# Centre-line slope and ellipticity of a two-dimensional electronic peak

The tilt and the elongation of a peak in an absorptive two-dimensional spectrum measure how well an absorber remembers its transition frequency after a waiting time $T$. Problems 1–3 derive this statement. Problems 4 and 5 add a motionally narrowed component, and Problems 6 and 7 apply the results to a model of PbS quantum dots with spectral diffusion.

## Model and conventions

- Each absorber is a two-level system with angular transition frequency $\omega_0+\delta\omega(t)$. There is no third level, so there is no excited-state absorption.
- The fluctuation $\delta\omega(t)$ is a classical, stationary Gaussian process of zero mean. It is the same whichever level is occupied, so there is no Stokes shift.
- Angle brackets denote the ensemble average. The correlation function is $C(t)=\langle\delta\omega(t)\,\delta\omega(0)\rangle$, the variance is $\Delta^2=C(0)$, and the normalised correlation function is $M(T)=C(T)/C(0)$.
- Three weak, instantaneous pulses arrive at the times $0$, $t_1$ and $t_1+T$. The signal is emitted a time $t_3$ after the third pulse.
- We use the rotating-wave approximation, a constant transition dipole and populations that do not decay. Constant prefactors are dropped, and the sign is chosen to make the peak positive.
- The excitation detuning $x=\omega_1-\omega_0$ is the horizontal axis, and the detection detuning $y=\omega_3-\omega_0$ is the vertical axis.

## Problem 1. The two response functions

Express the rephasing and non-rephasing responses through the line-shape function

$$g(t)=\int_0^t (t-u)\,C(u)\,du .$$

Evaluate the ingredients for a constant and for an exponentially decaying correlation function.

**Solution.** The first pulse creates a coherence between the two levels. The second turns it into a population, which gathers no phase, and the third creates the coherence that radiates. In a frame rotating at $\omega_0$ the two coherences gather the phases

$$\varphi_1=\int_0^{t_1}\delta\omega(t)\,dt,\qquad \varphi_3=\int_{t_1+T}^{t_1+T+t_3}\delta\omega(t)\,dt .$$

The first coherence turns either in the same sense as the last one (non-rephasing, upper sign) or in the opposite sense (rephasing, lower sign). The pathways through the ground and the excited population contribute equally, because $\delta\omega$ does not depend on the level. The responses are therefore

$$R_\pm(t_1,t_3)=\left\langle e^{-i(\varphi_3\pm\varphi_1)}\right\rangle .$$

A Gaussian variable $\varphi$ of zero mean obeys $\langle e^{-i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$, so we need the variances and the covariance of the phases. Stationarity gives

$$\langle\varphi_1^2\rangle=2\int_0^{t_1}du\int_0^u dv\,C(u-v)=2g(t_1),$$

and likewise $\langle\varphi_3^2\rangle=2g(t_3)$. For the covariance $h=\langle\varphi_1\varphi_3\rangle$, count $u$ backwards from the second pulse and $v$ forwards from the third. Since $g''=C$,

$$\begin{aligned}h(t_1,t_3)&=\int_0^{t_1}du\int_0^{t_3}dv\,C(T+u+v)\\&=g(T+t_1+t_3)-g(T+t_1)-g(T+t_3)+g(T).\end{aligned}\tag{1}$$

The responses are

$$R_\pm=\exp\left[-g(t_1)-g(t_3)\mp h(t_1,t_3)\right].\tag{2}$$

Both are real, positive and symmetric under exchange of $t_1$ and $t_3$. The waiting time enters through $h$.

A constant $C=\Delta_s^2$ gives $g=\Delta_s^2t^2/2$ and $h=\Delta_s^2t_1t_3$. An exponential $C=\Delta_d^2e^{-|t|/\tau}$ gives

$$\begin{aligned}g(t)&=\Delta_d^2\tau^2\left(e^{-t/\tau}-1+t/\tau\right),\\ h(t_1,t_3)&=\Delta_d^2\tau^2e^{-T/\tau}\left(1-e^{-t_1/\tau}\right)\left(1-e^{-t_3/\tau}\right).\end{aligned}\tag{3}$$

Independent fluctuations add in $C$, and hence in $g$ and $h$.

## Problem 2. The peak in the short-time approximation

The absorptive spectrum is defined by

$$S(x,y)=\mathrm{Re}\int_0^\infty\!\!\int_0^\infty\left[R_+e^{i(xt_1+yt_3)}+R_-e^{i(-xt_1+yt_3)}\right]dt_1\,dt_3 .$$

Find $S$ for $|M|<1$ under the short-time premise: over the coherence times that contribute, $C(u)$ may be replaced by $C(0)$ in $g$, and $C(T+u+v)$ by $C(T)$ in $h$. Identify the time scale on which this premise has to hold.

**Solution.** First join the two responses into one function on the whole plane. Set $G(t_1,t_3)=R_+(|t_1|,|t_3|)$ where $t_1t_3\ge0$, and $G(t_1,t_3)=R_-(|t_1|,|t_3|)$ elsewhere. The substitution $t_1\to-t_1$ moves the rephasing term into the second quadrant. Taking the real part averages the result with its mirror image through the origin, which fills the other two quadrants:

$$S(x,y)=\frac12\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}G(t_1,t_3)\,e^{i(xt_1+yt_3)}\,dt_1\,dt_3 .\tag{4}$$

This step does not use the short-time premise. With the premise, $g=\Delta^2t^2/2$ and $h=\Delta^2Mt_1t_3$, and one expression covers all four quadrants:

$$G=\exp\left[-\tfrac12\Delta^2\left(t_1^2+t_3^2+2Mt_1t_3\right)\right].$$

Introduce $p=t_1+t_3$ and $q=t_1-t_3$, for which $dt_1\,dt_3=\tfrac12\,dp\,dq$. Then

$$G=\exp\left[-\tfrac14\Delta^2\left((1+M)p^2+(1-M)q^2\right)\right],$$

and the phase in Eq. (4) is $\tfrac12[(x+y)p+(x-y)q]$. The integral separates into two of the form $\int e^{-\beta p^2+ikp}\,dp=\sqrt{\pi/\beta}\,e^{-k^2/(4\beta)}$, which give

$$S=\frac{\pi}{\Delta^2\sqrt{1-M^2}}\exp\left[-\frac{(x+y)^2}{4\Delta^2(1+M)}-\frac{(x-y)^2}{4\Delta^2(1-M)}\right].$$

Over a common denominator this is

$$S=\frac{\pi}{\Delta^2\sqrt{1-M^2}}\exp\left[-\frac{x^2+y^2-2Mxy}{2\Delta^2(1-M^2)}\right].\tag{5}$$

For $0<M<1$ the function $G$ decays most slowly along $q$. That direction is the echo line $t_1=t_3=t$ of the rephasing response, where $R_-=\exp[-\Delta^2(1-M)t^2]$. The decay time is

$$t_e=\frac{1}{\Delta\sqrt{1-M}} .$$

Because $t_e$ diverges as $M\to1$, the premise has to be checked at each waiting time. As a check we use the full exponent of Eq. (2) at this point,

$$\Lambda=2g(t_e)-h(t_e,t_e),$$

which the short-time approximation replaces by 1.

## Problem 3. Slope and ellipticity

The centre line is the curve $y_c(x)$ on which $S$ is largest at fixed $x$, and its slope is $s=dy_c/dx$. The ellipticity is

$$\mathcal E=\frac{a^2-b^2}{a^2+b^2},$$

where $a$ and $b$ are the semi-axes of a contour along the diagonal and the antidiagonal. Find both quantities for the peak of Eq. (5).

**Solution.** Completing the square gives

$$x^2+y^2-2Mxy=(y-Mx)^2+(1-M^2)x^2 .$$

A cut at fixed $x$ is thus a Gaussian in $y$ with variance $\Delta^2(1-M^2)$, centred on $y_c=Mx$. The centre line is straight and has slope $M$.

The distances along the diagonal and the antidiagonal are $X=(x+y)/\sqrt2$ and $Y=(x-y)/\sqrt2$. The contour on which $S$ has fallen to $e^{-\ell}$ times its maximum is the ellipse

$$\frac{X^2}{2\Delta^2(1+M)}+\frac{Y^2}{2\Delta^2(1-M)}=\ell .$$

Its semi-axes obey $a^2=2\ell\Delta^2(1+M)$ and $b^2=2\ell\Delta^2(1-M)$. The factor $2\ell\Delta^2$ cancels in the ellipticity, so at every contour level

$$\boxed{s(T)=\mathcal E(T)=M(T)=\frac{C(T)}{C(0)}}\tag{6}$$

From here on, quoted semi-axes refer to $\ell=1/2$, so that $a=\Delta\sqrt{1+M}$ and $b=\Delta\sqrt{1-M}$. The contour then also supplies the scale that the slope lacks: $C(0)=(a^2+b^2)/2$ and $C(T)=(a^2-b^2)/2$. When the memory is lost, $M=0$, the contours are circles and the centre line is horizontal.

## Problem 4. The motionally narrowed component

Add an independent fluctuation with correlation function $(\Gamma/\tau_f)\,e^{-|t|/\tau_f}$, and let $\tau_f\to0$ at fixed $\Gamma>0$. From now on $C$, $\Delta$ and $M$ describe the remaining, slow part. Show that the slope at the centre of the peak still equals the ellipticity of the contours close to the maximum, and that both lie below 1.

**Solution.** Equation (3) with $\Delta_d^2\tau^2=\Gamma\tau_f$ gives the fast contributions

$$g_f=\Gamma t-\Gamma\tau_f\left(1-e^{-t/\tau_f}\right),\qquad 0\le h_f\le\Gamma\tau_f .$$

In the limit, $g_f=\Gamma t$ and $h_f=0$. The fast component dephases each coherence but carries no memory from one to the other. It multiplies $G$ by $e^{-\Gamma(|t_1|+|t_3|)}$. By the convolution theorem, the peak is convolved along each axis with a Lorentzian of half width $\Gamma$.

Since $G$ is positive, Eq. (4) has its maximum at $x=y=0$, and $G$ can serve as a weight. Let an overbar denote the average over the $(t_1,t_3)$ plane with this weight. The slow factor of $G$ is at most 1, so $G\le e^{-\Gamma(|t_1|+|t_3|)}$ and all moments are finite. Odd moments vanish, and expansion of Eq. (4) gives

$$\frac{S(x,y)}{S(0,0)}=1-\frac12\left(x^2\,\overline{t_1^2}+2xy\,\overline{t_1t_3}+y^2\,\overline{t_3^2}\right)+\dots$$

The condition $\partial S/\partial y=0$ yields the slope at the centre, $s=-\overline{t_1t_3}\big/\overline{t_3^2}$.

Exchange symmetry gives $\overline{t_1^2}=\overline{t_3^2}$, and therefore

$$\overline{p^2}=2\,\overline{t_3^2}+2\,\overline{t_1t_3},\qquad \overline{q^2}=2\,\overline{t_3^2}-2\,\overline{t_1t_3}.$$

The bracket in the expansion equals $\tfrac12\left(X^2\,\overline{p^2}+Y^2\,\overline{q^2}\right)$. The contours close to the maximum are thus ellipses with $a^2\propto1/\overline{p^2}$ and $b^2\propto1/\overline{q^2}$, and

$$\mathcal E=\frac{\overline{q^2}-\overline{p^2}}{\overline{q^2}+\overline{p^2}}=-\frac{\overline{t_1t_3}}{\overline{t_3^2}}=s .\tag{7}$$

Both $\overline{p^2}$ and $\overline{q^2}$ are positive and finite, so $s=\mathcal E<1$ at every waiting time, including $T=0$. The argument does not use the short-time premise. For $\Gamma>0$, the symbols $s$ and $\mathcal E$ will mean these values at the centre of the peak.

## Problem 5. How far the slope is lowered

Treat the slow part in the short-time approximation and set $\gamma=\Gamma/\Delta$. (a) Find the limit $s_0$ of the slope for $M\to1$. (b) Reduce the slope for $|M|<1$ to integrals over one variable.

**Solution.** Measure times in units of $1/\Delta$ and define

$$J_n(z)=\int_0^\infty u^n e^{-u^2/2-zu}\,du .$$

Completing the square gives $J_0=\sqrt{\pi/2}\;e^{z^2/2}\,\mathrm{erfc}(z/\sqrt2)$. Integration by parts gives $J_1=1-zJ_0$ and, for $n\ge1$, $J_{n+1}=nJ_{n-1}-zJ_n$.

(a) Because $|t_1|+|t_3|=\max(|p|,|q|)$, the weight at $M=1$ is

$$G=\exp\left[-p^2/2-\gamma\max(|p|,|q|)\right].$$

It is even in $p$ and in $q$, so we take both positive. Splitting the $q$ integral at $q=p$ gives

$$\int_0^\infty e^{-\gamma\max(p,q)}\,dq=e^{-\gamma p}\left(p+\frac1\gamma\right),$$

$$\int_0^\infty q^2e^{-\gamma\max(p,q)}\,dq=e^{-\gamma p}\left(\frac{p^3}{3}+\frac{p^2}{\gamma}+\frac{2p}{\gamma^2}+\frac{2}{\gamma^3}\right).$$

Multiply the first line by $p^2e^{-p^2/2}$ and the second by $e^{-p^2/2}$, and integrate over $p$. Up to a common factor, $\overline{p^2}$ and $\overline{q^2}$ are

$$P=\gamma^3J_3+\gamma^2J_2,\qquad Q=\tfrac13\gamma^3J_3+\gamma^2J_2+2\gamma J_1+2J_0,$$

with every $J_n$ taken at $z=\gamma$. Equation (7) becomes

$$s_0=\frac{Q-P}{Q+P}.\tag{8}$$

Since $J_2(0)=J_0(0)$, the ratio $P/Q$ approaches $\gamma^2/2$ for small $\gamma$, and $s_0\simeq1-\gamma^2$ to leading order.

(b) In the first quadrant put $t_1=\rho w$ and $t_3=\rho(1-w)$, with $0\le w\le1$ and area element $\rho\,d\rho\,dw$. The responses become

$$R_\pm=e^{-c_\pm\rho^2/2-\gamma\rho},\qquad c_\pm=1-2(1\mp M)\,w(1-w).$$

Each second moment contains the radial integral

$$W_\pm(w)=\int_0^\infty\rho^3R_\pm\,d\rho=\frac{J_3\left(\gamma/\sqrt{c_\pm}\right)}{c_\pm^2}.$$

The product $t_1t_3$ is positive in the non-rephasing quadrants of $G$ and negative in the rephasing ones. Equation (7) therefore reads

$$s(M,\gamma)=\frac{\int_0^1w(1-w)\,(W_--W_+)\,dw}{\int_0^1(1-w)^2\,(W_-+W_+)\,dw}.\tag{9}$$

At $M=0$ the two responses are equal and the slope vanishes for any $\gamma$. At $\gamma=0$, Eq. (9) returns $s=M$.

## Problem 6. A correlation function for PbS quantum dots

Model a dot as a sphere of radius $r_0$ with infinite walls. The electron and the hole occupy the lowest states of parabolic bands, and their attraction is taken to first order. The empty dot and this exciton form the two-level system. Inside and outside the dot, take the screening to be that of the high-frequency dielectric constant of bulk PbS, $\varepsilon_\infty$ = 17.2 (compiled value, Pishtshev 2010).

The following parameters are assumed, so the results belong to the model and are not measured properties of PbS.

| Assumed parameter | Value |
|---|---|
| Mean radius $r_0$ | 4 nm |
| Relative standard deviation $\sigma_r/r_0$ of the Gaussian size distribution | 3 % |
| Reduced mass $\mu$ in units of the electron mass | 0.05 |
| Amplitude $\hbar\Delta_d$ of the spectral diffusion | 20 meV |
| Its exponential correlation time $\tau$ | 5 ps |
| Motionally narrowed half width $\hbar\Gamma$ | 5 meV |

The three sources of broadening are independent. Find $M(T)$, $\Delta$ and $\gamma$, keeping the transition energy linear in the deviation of the radius.

**Solution.** With a band gap $E_g$ that does not depend on the radius, the transition energy is $E_g+E_{\rm kin}-E_C$, where

$$E_{\rm kin}=\frac{\hbar^2\pi^2}{2\mu r_0^2},\qquad E_C=\frac{\kappa e^2}{4\pi\varepsilon_0\varepsilon_\infty r_0}.$$

To find $\kappa$, note that each carrier has the radial probability density $2\sin^2\pi\xi$ in $\xi=r/r_0$. The probability of lying inside $\xi$ is $\xi-\sin(2\pi\xi)/2\pi$. By the shell theorem, two charged shells interact as the inverse of the larger radius. Either carrier can be the outer one, so

$$\kappa=2\int_0^1\frac{2\sin^2\pi\xi}{\xi}\left(\xi-\frac{\sin2\pi\xi}{2\pi}\right)d\xi .$$

This gives $\kappa$ = 1.786, and the energies are $E_{\rm kin}$ = 470 meV and $E_C$ = 37.4 meV.

The two energies scale as $r_0^{-2}$ and $r_0^{-1}$. The size distribution therefore produces a Gaussian spread of transition energies with standard deviation

$$\hbar\Delta_s=\left(2E_{\rm kin}-E_C\right)\frac{\sigma_r}{r_0},$$

which is 27.1 meV. A dot keeps its size, so this contribution to $C$ is constant. Adding the spectral diffusion gives $C(T)=\Delta_s^2+\Delta_d^2e^{-T/\tau}$, $\Delta^2=\Delta_s^2+\Delta_d^2$ and

$$M(T)=M_\infty+(1-M_\infty)\,e^{-T/\tau},\qquad M_\infty=\frac{\Delta_s^2}{\Delta^2}.\tag{10}$$

The model has $\hbar\Delta$ = 33.7 meV, $M_\infty$ = 0.647 and $\gamma$ = 0.149. The dephasing time $1/\Delta$ is 19.6 fs, and $\Delta\tau$ = 256.

## Problem 7. The peak of the dot ensemble

(a) Check the short-time premise at the waiting times 1, 2, 5 and 15 ps. Tabulate the peak shape without the narrowed component, and the slope with it. (b) Recover the static share $M_\infty$ and the correlation time from the slopes by means of Eq. (6). What does the same procedure give when the narrowed component is present?

**Solution.** (a) The static contribution cancels on the echo line. With $\theta=t_e/\tau$, Eq. (3) gives for the slow part

$$\Lambda=\Delta_d^2\tau^2\left[2\left(e^{-\theta}-1+\theta\right)-e^{-T/\tau}\left(1-e^{-\theta}\right)^2\right].$$

In the table, $M$ comes from Eq. (10) and, in the short-time approximation, equals $s$ and $\mathcal E$ for $\Gamma=0$. The semi-axes are those of Problem 3, also for $\Gamma=0$. The last column comes from Eq. (9).

| $T$ (ps) | $\Lambda$ | $M$ | $\hbar a$ (meV) | $\hbar b$ (meV) | $s=\mathcal E$ with $\Gamma$ |
|---|---|---|---|---|---|
| 1 | 1.041 | 0.936 | 46.8 | 8.5 | 0.889 |
| 2 | 1.012 | 0.884 | 46.2 | 11.5 | 0.829 |
| 5 | 1.000 | 0.777 | 44.9 | 15.9 | 0.717 |
| 15 | 0.998 | 0.665 | 43.4 | 19.5 | 0.606 |
| $\infty$ | 0.998 | 0.647 | 43.2 | 20.0 | 0.589 |

The largest departure of $\Lambda$ from 1 is 4.1 %. It occurs at the shortest waiting time, where $t_e$ = 77.3 fs.

As $T$ grows, the peak widens along the antidiagonal until $b=\Delta_d$. It stays elongated, because spectral diffusion does not erase the memory of the dot's size.

(b) For $\Gamma=0$ the slope levels off at $s_\infty=M_\infty$, the share of the variance that is due to the size distribution. By Eq. (10), two waiting times $T_A$ and $T_B$ then give

$$\tau=\frac{T_B-T_A}{\ln\dfrac{s(T_A)-s_\infty}{s(T_B)-s_\infty}} .$$

With $T_A$ = 1 ps and $T_B$ = 5 ps, the column $M$ returns 5 ps, the assumed value.

With the narrowed component, every tabulated slope lies below $M$, and the short-time formula for $M\to1$, Eq. (8), gives the limit $s_0$ = 0.979. The same two waiting times now give an apparent correlation time of 4.69 ps, shorter than the assumed one.

Dividing the slopes by $s_0$ leaves this apparent time unchanged. It gives a plateau $s_\infty/s_0$ = 0.602, still below $M_\infty$ = 0.647, so the slope is not proportional to $M$. Within the short-time approximation, checked here at the tabulated waiting times, the slope and the ellipticity of these model dots equal $C(T)/C(0)$ when $\Gamma=0$. When $\Gamma>0$ they remain equal to each other at the centre of the peak, and within the same approximation Eq. (9) relates them to the correlation function.

The waiting time $T$ is varied in the figure, which compares $M(T)$, the short-time slope for $\Gamma=0$, with the tabulated slopes for $\hbar\Gamma$ = 5 meV (points), at fixed $\hbar\Delta$ = 33.7 meV and $\tau$ = 5 ps. The points lie below both $M(T)$ and the rescaled curve $s_0M(T)$, so a constant factor does not account for the narrowed component. They approach $s_\infty$ = 0.589 instead of the static share $M_\infty$ = 0.647.

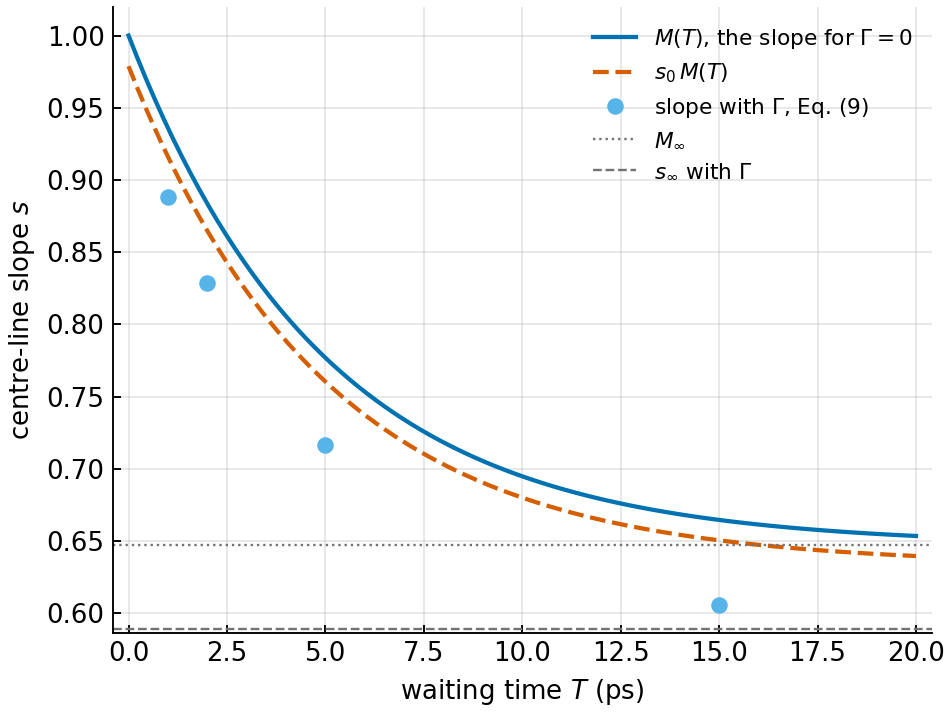

